\section*{High-symmetry $d$ levels of the fcc nearest-neighbour model}

\subsection*{Problem}

A tight-binding model of the $d$ band of paramagnetic fcc Ni is defined by four premises.
\begin{enumerate}
\item[(i)] The atoms occupy a rigid fcc lattice of cube edge $a$ with periodic boundary conditions. The basis consists of five $d$ orbitals per site with a common radial function. It is orthonormal, on one site and between sites.
\item[(ii)] The on-site Hamiltonian is $E_d$ times the unit matrix. There is no exchange splitting and no spin--orbit coupling, so both spins have the same levels.
\item[(iii)] Hopping couples each site to its twelve nearest neighbours and to no other site.
\item[(iv)] The hopping has two-centre form. When the orbitals of both atoms are referred to the same axes and quantised along the bond, the hopping matrix is diagonal in the magnetic quantum number $m$. Its elements are $V_\sigma=(dd\sigma)$, $V_\pi=(dd\pi)$ and $V_\delta=(dd\delta)$ for $|m|=0,1,2$. They are real and the same for all bonds.
\end{enumerate}
(a) Find the levels at $\Gamma$ and $X$ by resolving the orbitals along each bond. (b) Find them again from the algebra of angular momentum and the cubic symmetry. (c) Evaluate them for the canonical ratios $V_\sigma:V_\pi:V_\delta=-6:4:-1$ with $V_\delta<0$. (d) State what each route assumes.

\subsection*{Conventions and common starting point}

Energies are measured from $E_d$, and degeneracies are counted per spin. The Cartesian axes lie along the cube edges. The twelve neighbour vectors $\mathbf R$ form three squares,
\begin{equation}
\tfrac a2(0,\pm1,\pm1),\qquad \tfrac a2(\pm1,0,\pm1),\qquad \tfrac a2(\pm1,\pm1,0),
\end{equation}
which lie in the planes $x=0$, $y=0$ and $z=0$. By premise (iv) the $5\times5$ hopping matrix of a bond with unit vector $\mathbf n$ is
\begin{equation}\label{eq:bond}
h(\mathbf n)=V_\sigma P_0(\mathbf n)+V_\pi P_1(\mathbf n)+V_\delta P_2(\mathbf n),
\end{equation}
where $P_{|m|}(\mathbf n)$ projects on the orbitals with angular momentum $\pm m$ about $\mathbf n$. A rotation or reflection $g$ carries these three subspaces into those of the bond $g\mathbf n$. If $D(g)$ is its matrix on the $d$ orbitals, then
\begin{equation}\label{eq:cov}
D(g)\,h(\mathbf n)\,D(g)^{-1}=h(g\mathbf n).
\end{equation}

The lattice has one atom per primitive cell. By Bloch's theorem the levels at wave vector $\mathbf k$ are therefore the eigenvalues of
\begin{equation}
H(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,h(\mathbf R/|\mathbf R|).
\end{equation}
Let $S_x$, $S_y$ and $S_z$ be the sums of $h$ over the four bonds in the planes $x=0$, $y=0$ and $z=0$. At $\Gamma$, where $\mathbf k=0$, every phase factor is $1$. We take $X$ at $\mathbf k=(2\pi/a)(0,0,1)$. There $\mathbf k\cdot\mathbf R=0$ for the four bonds in the plane $z=0$, and $\mathbf k\cdot\mathbf R=\pm\pi$ for the other eight. Hence
\begin{equation}\label{eq:GX}
H(\Gamma)=S_z+S_x+S_y,\qquad H(X)=S_z-S_x-S_y .
\end{equation}

The levels are named after their orbitals. At $\Gamma$, the label $\Gamma_{25'}$ belongs to $xy$, $yz$, $zx$, and $\Gamma_{12}$ belongs to $x^2-y^2$, $3z^2-r^2$. At the chosen $X$ point, $X_1$ belongs to $3z^2-r^2$, $X_2$ to $x^2-y^2$, $X_3$ to $xy$, and $X_5$ to $yz$, $zx$. Each label also stands for the energy of its level.

\subsection*{(a) First route: resolving the orbitals along each bond}

\paragraph{Step 1. Orbitals as tensors.}
A real $d$ orbital has the angular dependence $\hat{\mathbf r}^{T}Q\,\hat{\mathbf r}$, where $\hat{\mathbf r}$ is the unit position vector and $Q$ is a real, symmetric, traceless $3\times3$ matrix. The average of $\hat r_i\hat r_j\hat r_k\hat r_l$ over the sphere is $(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})/15$. The first term drops out for traceless matrices, which leaves
\begin{equation}
\bigl\langle(\hat{\mathbf r}^{T}Q\,\hat{\mathbf r})(\hat{\mathbf r}^{T}Q'\hat{\mathbf r})\bigr\rangle=\tfrac{2}{15}\operatorname{Tr}(QQ').
\end{equation}
We absorb the constant in the radial function, so that the scalar product of two orbitals is $\operatorname{Tr}(QQ')$. With the Cartesian unit vectors $\mathbf e_x,\mathbf e_y,\mathbf e_z$, the normalised orbitals are
\begin{equation}
\begin{aligned}
Q_{xy}&=(\mathbf e_x\mathbf e_y^T+\mathbf e_y\mathbf e_x^T)/\sqrt2,\\
Q_{x^2-y^2}&=(\mathbf e_x\mathbf e_x^T-\mathbf e_y\mathbf e_y^T)/\sqrt2,\\
Q_{3z^2-r^2}&=(3\,\mathbf e_z\mathbf e_z^T-1)/\sqrt6 .
\end{aligned}
\end{equation}
The matrices $Q_{yz}$ and $Q_{zx}$ follow from $Q_{xy}$ by cyclic permutation of the axes.

\paragraph{Step 2. Weights in the frame of a bond.}
Complete $\mathbf n$ to an orthonormal triad $\mathbf u,\mathbf v,\mathbf n$. The $\sigma$ orbital of the bond is $(3\mathbf n\mathbf n^T-1)/\sqrt6$. Its two $\pi$ orbitals are $(\mathbf u\mathbf n^T+\mathbf n\mathbf u^T)/\sqrt2$ and $(\mathbf v\mathbf n^T+\mathbf n\mathbf v^T)/\sqrt2$. The scalar products of a normalised orbital $Q$ with these three are
\begin{equation}
\sqrt{3/2}\;\mathbf n^TQ\mathbf n,\qquad \sqrt2\;\mathbf u^TQ\mathbf n,\qquad \sqrt2\;\mathbf v^TQ\mathbf n .
\end{equation}
The numbers $\mathbf u^TQ\mathbf n$, $\mathbf v^TQ\mathbf n$ and $\mathbf n^TQ\mathbf n$ are the components of the vector $Q\mathbf n$ in the triad, so their squares add up to $|Q\mathbf n|^2$. The remainder of the norm of $Q$ lies in the two $\delta$ orbitals. The three weights are thus
\begin{equation}\label{eq:weights}
\begin{aligned}
w_\sigma&=\tfrac32(\mathbf n^TQ\mathbf n)^2,\\
w_\pi&=2\bigl[|Q\mathbf n|^2-(\mathbf n^TQ\mathbf n)^2\bigr],\\
w_\delta&=1-w_\sigma-w_\pi .
\end{aligned}
\end{equation}
By Eq.~\eqref{eq:bond} the diagonal element of the bond in the orbital $Q$ is
\begin{equation}\label{eq:diag}
h_{QQ}(\mathbf n)=w_\sigma V_\sigma+w_\pi V_\pi+w_\delta V_\delta .
\end{equation}

\paragraph{Step 3. The off-diagonal elements cancel.}
Each of the reflections $x\to-x$, $y\to-y$ and $z\to-z$ maps each square of neighbours onto itself. By Eq.~\eqref{eq:cov} it commutes with $S_x$, $S_y$ and $S_z$. Under these three reflections $xy$ has the parities $(-,-,+)$, $yz$ has $(+,-,-)$ and $zx$ has $(-,+,-)$, while $x^2-y^2$ and $3z^2-r^2$ both have $(+,+,+)$. Orbitals with different parities are not coupled, which disposes of every pair except the last two orbitals.

The reflection that exchanges $x$ and $y$ preserves $S_z$ and exchanges $S_x$ with $S_y$, so it commutes with both matrices in Eq.~\eqref{eq:GX}. Under it $x^2-y^2$ is odd and $3z^2-r^2$ is even, so this pair is uncoupled too. Both $H(\Gamma)$ and $H(X)$ are therefore diagonal in the five real orbitals, and their eigenvalues are sums of the elements \eqref{eq:diag}.

\paragraph{Step 4. Weights of the fcc bonds.}
For $\mathbf n=(n_x,n_y,n_z)$, matrix multiplication gives
\begin{equation}
\begin{aligned}
xy:&\quad \mathbf n^TQ\mathbf n=\sqrt2\,n_xn_y, & |Q\mathbf n|^2&=\tfrac12(n_x^2+n_y^2),\\
x^2-y^2:&\quad \mathbf n^TQ\mathbf n=(n_x^2-n_y^2)/\sqrt2, & |Q\mathbf n|^2&=\tfrac12(n_x^2+n_y^2),\\
3z^2-r^2:&\quad \mathbf n^TQ\mathbf n=(3n_z^2-1)/\sqrt6, & |Q\mathbf n|^2&=\tfrac16(1+3n_z^2).
\end{aligned}
\end{equation}
For each bond one component of $\mathbf n$ is zero and the other two have the square $1/2$. The weights \eqref{eq:weights} do not depend on the signs of the components, so the four bonds of a square contribute equally. Their values are:
\begin{center}
\begin{tabular}{llccccc}
\hline
Orbital & Plane & $(\mathbf n^TQ\mathbf n)^2$ & $|Q\mathbf n|^2$ & $w_\sigma$ & $w_\pi$ & $w_\delta$\\
\hline
$xy$ & $z=0$ & 1/2 & 1/2 & 3/4 & 0 & 1/4\\
$xy$ & $x=0$, $y=0$ & 0 & 1/4 & 0 & 1/2 & 1/2\\
$x^2-y^2$ & $z=0$ & 0 & 1/2 & 0 & 1 & 0\\
$x^2-y^2$ & $x=0$, $y=0$ & 1/8 & 1/4 & 3/16 & 1/4 & 9/16\\
$3z^2-r^2$ & $z=0$ & 1/6 & 1/6 & 1/4 & 0 & 3/4\\
$3z^2-r^2$ & $x=0$, $y=0$ & 1/24 & 5/12 & 1/16 & 3/4 & 3/16\\
\hline
\end{tabular}
\end{center}
By cyclic permutation, $yz$ has the weights of the first row in the plane $x=0$ and those of the second row in the other two planes. The same holds for $zx$ with the plane $y=0$ in place of $x=0$.

\paragraph{Step 5. Sum over the bonds.}
Each square contributes four times the element \eqref{eq:diag}. With the upper sign for $\Gamma$ and the lower sign for $X$, Eq.~\eqref{eq:GX} gives
\begin{equation}\label{eq:sums}
\begin{aligned}
E_{xy}&=(3V_\sigma+V_\delta)\pm(4V_\pi+4V_\delta),\\
E_{yz}=E_{zx}&=(2V_\pi+2V_\delta)\pm(3V_\sigma+2V_\pi+3V_\delta),\\
E_{x^2-y^2}&=4V_\pi\pm\bigl(\tfrac32V_\sigma+2V_\pi+\tfrac92V_\delta\bigr),\\
E_{3z^2-r^2}&=(V_\sigma+3V_\delta)\pm\bigl(\tfrac12V_\sigma+6V_\pi+\tfrac32V_\delta\bigr).
\end{aligned}
\end{equation}
In each line the first term comes from the plane $z=0$ and the second from the other eight bonds. With the upper sign the first two lines coincide, and so do the last two. The result at $\Gamma$ is a triplet and a doublet,
\begin{equation}\label{eq:Gamma}
\boxed{\begin{aligned}
\Gamma_{25'}&=3V_\sigma+4V_\pi+5V_\delta,\\
\Gamma_{12}&=\tfrac32V_\sigma+6V_\pi+\tfrac92V_\delta .
\end{aligned}}
\end{equation}
The lower sign gives three single levels and the doublet $X_5$,
\begin{equation}\label{eq:X}
\boxed{\begin{aligned}
X_3&=3V_\sigma-4V_\pi-3V_\delta,\\
X_5&=-3V_\sigma-V_\delta,\\
X_2&=-\tfrac32V_\sigma+2V_\pi-\tfrac92V_\delta,\\
X_1&=\tfrac12V_\sigma-6V_\pi+\tfrac32V_\delta .
\end{aligned}}
\end{equation}

\subsection*{(b) Second route: angular momentum and Schur's lemma}

\paragraph{Step 1. The bond as a polynomial.}
Let $\mathbf L$ be the orbital angular momentum in units of $\hbar$, with $\mathbf L^2=6$ on the $d$ shell. The operator $(\mathbf n\cdot\mathbf L)^2$ takes the values $m^2$, with $|m|=0,1,2$, on the $\sigma$, $\pi$ and $\delta$ orbitals of the bond. A quadratic polynomial can be passed through three prescribed values, so Eq.~\eqref{eq:bond} can be written as
\begin{equation}\label{eq:poly}
h(\mathbf n)=V_\sigma+A\,(\mathbf n\cdot\mathbf L)^2+B\,(\mathbf n\cdot\mathbf L)^4 .
\end{equation}
The conditions $V_\sigma+A+B=V_\pi$ and $V_\sigma+2^2A+2^4B=V_\delta$ fix the coefficients:
\begin{equation}\label{eq:AB}
A=\frac{-15V_\sigma+16V_\pi-V_\delta}{12},\qquad B=\frac{3V_\sigma-4V_\pi+V_\delta}{12}.
\end{equation}

\paragraph{Step 2. Sum over one square.}
The bonds in the plane $z=0$ have the azimuths $\varphi_j=\pi/4+j\pi/2$ with $j=0,1,2,3$. In terms of $L_\pm=L_x\pm iL_y$,
\begin{equation}
\mathbf n_j\cdot\mathbf L=\tfrac12\bigl(e^{-i\varphi_j}L_++e^{i\varphi_j}L_-\bigr).
\end{equation}
In the expansion of a power of this operator, a product that changes $L_z$ by $q$ carries the factor $e^{-iq\varphi_j}$. The sum of this factor over $j$ is $4$ for $q=0$, zero for $q=\pm2$, and $-4$ for $q=\pm4$. It follows that
\begin{equation}\label{eq:moments}
\begin{aligned}
M_2&\equiv\sum_j(\mathbf n_j\cdot\mathbf L)^2=L_+L_-+L_-L_+=2(6-L_z^2),\\
M_4&\equiv\sum_j(\mathbf n_j\cdot\mathbf L)^4=\tfrac14\bigl(W-L_+^4-L_-^4\bigr),
\end{aligned}
\end{equation}
where $W$ is the sum of the six orderings of two factors $L_+$ and two factors $L_-$. By Eq.~\eqref{eq:poly}, $S_z=4V_\sigma+AM_2+BM_4$.

\paragraph{Step 3. Eigenvalues of the square.}
Use the eigenstates $|m\rangle$ of $L_z$ with Condon--Shortley phases, so that $L_+|m\rangle=\sqrt{b_m}\,|m+1\rangle$ with $b_m=6-m(m+1)$. Thus $b_{-2}=b_1=4$ and $b_{-1}=b_0=6$, and we set $b_m=0$ for steps that leave the shell.

The operator $W$ is diagonal in $m$. Each of its six terms is a closed walk of four steps on the ladder of $m$ values, and a link from $m$ to $m+1$ that is crossed once in each direction contributes $b_m$. Four of the walks return to $m$ after two steps, and together they give $(b_m+b_{m-1})^2$. The other two go two steps up or two steps down before they return. Hence
\begin{equation}
W_m=(b_m+b_{m-1})^2+b_mb_{m+1}+b_{m-1}b_{m-2},
\end{equation}
which gives $W_0=192$, $W_{\pm1}=136$ and $W_{\pm2}=40$.

The operator $L_+^4$ takes $|{-2}\rangle$ to $|2\rangle$ with the amplitude $\sqrt{b_{-2}b_{-1}b_0b_1}=24$ and annihilates the other four states. So $L_+^4+L_-^4$ has the eigenvalue $24$ on $(|2\rangle+|{-2}\rangle)/\sqrt2$, which is the orbital $x^2-y^2$. It has the eigenvalue $-24$ on $(|2\rangle-|{-2}\rangle)/(i\sqrt2)$, which is $xy$. It vanishes on $|0\rangle$, which is $3z^2-r^2$, and on $|{\pm1}\rangle$, which span $yz$ and $zx$.

The five real orbitals are therefore common eigenvectors of $M_2$ and $M_4$. Inserting the eigenvalues from Eq.~\eqref{eq:moments} and then the coefficients \eqref{eq:AB}, we find the eigenvalues $s$ of $S_z$:
\begin{equation}\label{eq:square}
\begin{aligned}
s_{xy}&=4V_\sigma+4A+16B=3V_\sigma+V_\delta,\\
s_{yz}=s_{zx}&=4V_\sigma+10A+34B=2V_\pi+2V_\delta,\\
s_{x^2-y^2}&=4V_\sigma+4A+4B=4V_\pi,\\
s_{3z^2-r^2}&=4V_\sigma+12A+48B=V_\sigma+3V_\delta .
\end{aligned}
\end{equation}

\paragraph{Step 4. The levels at $\Gamma$ from traces.}
Every operation of the cubic group permutes the twelve bonds, so by Eq.~\eqref{eq:cov} it commutes with $H(\Gamma)$. Under this group the $d$ shell is the sum of two inequivalent irreducible representations: $t_{2g}$, spanned by $xy$, $yz$, $zx$, and $e_g$, spanned by $x^2-y^2$, $3z^2-r^2$. By Schur's lemma $H(\Gamma)$ is a multiple of the unit matrix on each of them and has no elements between them.

Let $P$ be the projector on one of these subspaces, and let $\nu$ be its dimension. The threefold rotation about $[111]$ commutes with $P$ and permutes $S_x$, $S_y$ and $S_z$ cyclically. The traces of $PS_x$, $PS_y$ and $PS_z$ are consequently equal, and the level is
\begin{equation}\label{eq:schur}
E=\frac1\nu\operatorname{Tr}\bigl[PH(\Gamma)\bigr]=\frac3\nu\operatorname{Tr}(PS_z).
\end{equation}
With $\nu=3$ and $\nu=2$, Eq.~\eqref{eq:square} gives
\begin{equation}
\begin{aligned}
\Gamma_{25'}&=s_{xy}+2s_{yz}=3V_\sigma+4V_\pi+5V_\delta,\\
\Gamma_{12}&=\tfrac32\bigl(s_{x^2-y^2}+s_{3z^2-r^2}\bigr)=\tfrac32V_\sigma+6V_\pi+\tfrac92V_\delta .
\end{aligned}
\end{equation}

\paragraph{Step 5. The levels at $X$ by subtraction.}
Adding the two relations \eqref{eq:GX} yields
\begin{equation}\label{eq:subtract}
H(X)=2S_z-H(\Gamma).
\end{equation}
Both terms on the right are diagonal in the real orbitals, by the two preceding steps. Their eigenvalues can thus be subtracted orbital by orbital:
\begin{equation}
\begin{aligned}
X_3&=2s_{xy}-\Gamma_{25'}=3V_\sigma-4V_\pi-3V_\delta,\\
X_5&=2s_{yz}-\Gamma_{25'}=-3V_\sigma-V_\delta,\\
X_2&=2s_{x^2-y^2}-\Gamma_{12}=-\tfrac32V_\sigma+2V_\pi-\tfrac92V_\delta,\\
X_1&=2s_{3z^2-r^2}-\Gamma_{12}=\tfrac12V_\sigma-6V_\pi+\tfrac32V_\delta .
\end{aligned}
\end{equation}
All six levels agree with Eqs.~\eqref{eq:Gamma} and \eqref{eq:X}.

\subsection*{(c) Canonical ratios}

Put $V_\sigma=-6\,t$, $V_\pi=4\,t$ and $V_\delta=-t$, with $t=|V_\delta|$. For the energy scale we take the assumed model parameter $t=0.08$ eV. The energies in eV are then those of the model, not measured levels of Ni. In ascending order the levels are:
\begin{center}
\begin{tabular}{lcrr}
\hline
Level & Degeneracy & $(E-E_d)/t$ & $E-E_d$ (eV)\\
\hline
$X_3$ & 1 & $-31.0$ & $-2.48$\\
$X_1$ & 1 & $-28.5$ & $-2.28$\\
$\Gamma_{25'}$ & 3 & $-7.0$ & $-0.56$\\
$\Gamma_{12}$ & 2 & $10.5$ & $0.84$\\
$X_5$ & 2 & $19.0$ & $1.52$\\
$X_2$ & 1 & $21.5$ & $1.72$\\
\hline
\end{tabular}
\end{center}
The six levels span $X_2-X_3=52.5\,t$, or 4.20 eV. The splitting at $\Gamma$ is
\begin{equation}
\Gamma_{12}-\Gamma_{25'}=-\tfrac32V_\sigma+2V_\pi-\tfrac12V_\delta=-6B=17.5\,t .
\end{equation}
The coefficient $A$ is absent from it because $M_2$ and its two cyclic partners add up to $2(18-\mathbf L^2)=24$, a multiple of the unit matrix.

The traces provide a check. Every bond has the trace $V_\sigma+2V_\pi+2V_\delta$, and the phase factors add up to $12$ at $\Gamma$ and to $-4$ at $X$. Therefore
\begin{equation}
\begin{aligned}
3\Gamma_{25'}+2\Gamma_{12}&=12(V_\sigma+2V_\pi+2V_\delta),\\
X_1+X_2+X_3+2X_5&=-4(V_\sigma+2V_\pi+2V_\delta),
\end{aligned}
\end{equation}
and Eqs.~\eqref{eq:Gamma} and \eqref{eq:X} satisfy both relations. For the canonical ratios the bracket vanishes, so the levels at each point, weighted by their degeneracies, are centred on $E_d$.

The plot below follows the levels from $\Gamma$ to $X$ along $\mathbf k=(2\pi/a)(0,0,\kappa)$, for the canonical ratios and $t=0.08$ eV. On this line the eight bonds outside the plane $z=0$ form opposite pairs with the phase factors $e^{\pm i\pi\kappa}$, so the sign $\pm$ in Eq.~\eqref{eq:sums} is replaced by the factor $\cos\pi\kappa$. The triplet $\Gamma_{25'}$ splits into a band that falls to $X_3$ and a twofold band that rises to $X_5$, while the doublet $\Gamma_{12}$ splits into bands that fall to $X_1$ and rise to $X_2$.

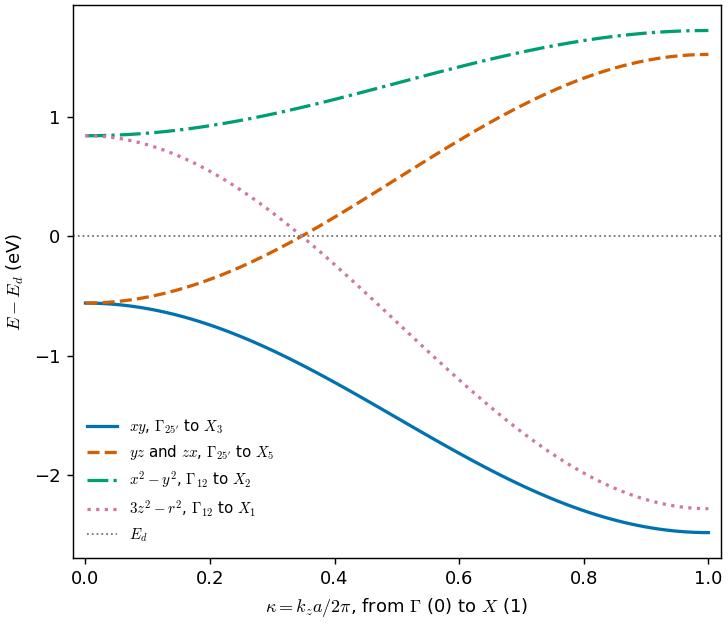

\subsection*{(d) What each route assumes}

\paragraph{Both routes.}
Premises (i) to (iv) are the range of validity of the result. Premise (i) makes the levels the eigenvalues of a $5\times5$ matrix, with no overlap matrix and no coupling to $s$ or $p$ orbitals. Premise (ii) gives all five orbitals and both spins the same energy zero. Premise (iii) reduces the Bloch sum to three squares, and premise (iv) reduces each bond to three numbers. The canonical ratios enter neither derivation, so Eqs.~\eqref{eq:Gamma} and \eqref{eq:X} hold for any real $V_\sigma$, $V_\pi$ and $V_\delta$. The routes share Eqs.~\eqref{eq:bond} to \eqref{eq:GX}, and neither uses a result of the other.

\paragraph{First route.}
It represents the $d$ orbitals by traceless quadratic forms and uses the completeness of the five orbitals of a bond to obtain $w_\delta$. It needs the direction of every bond. To make the matrices diagonal it uses four reflections, those in the three coordinate planes and the one that exchanges $x$ and $y$. It does not assume the degeneracies at $\Gamma$, which emerge from the sums \eqref{eq:sums}.

\paragraph{Second route.}
It uses the ladder algebra for angular momentum $2$, together with the equality of the hopping for $m$ and $-m$, which makes the polynomial \eqref{eq:poly} even. It evaluates one square and replaces the other two by symmetry. For this it uses the cubic symmetry and the irreducibility of $t_{2g}$ and $e_g$, so the degeneracies at $\Gamma$ are known before the energies are. Its passage to $X$, Eq.~\eqref{eq:subtract}, rests on the eight remaining bonds having the common phase factor $-1$.

\paragraph{A case that separates the assumptions.}
Relax premise (iv) by multiplying the three integrals of the bonds in the plane $z=0$ by $1+\eta$, with all bond directions fixed. The four reflections remain symmetries, so the first route applies with the first term of each line of Eq.~\eqref{eq:sums} multiplied by $1+\eta$. At $\Gamma$ it gives
\begin{equation}
E_{xy}-E_{yz}=\eta\,(3V_\sigma-2V_\pi-V_\delta),
\end{equation}
which is $-25\,\eta t$ for the canonical ratios. For $\eta\neq0$ the triplet of the canonical model is thus split. The threefold rotation is then no longer a symmetry, and Eq.~\eqref{eq:schur} of the second route has lost its premise.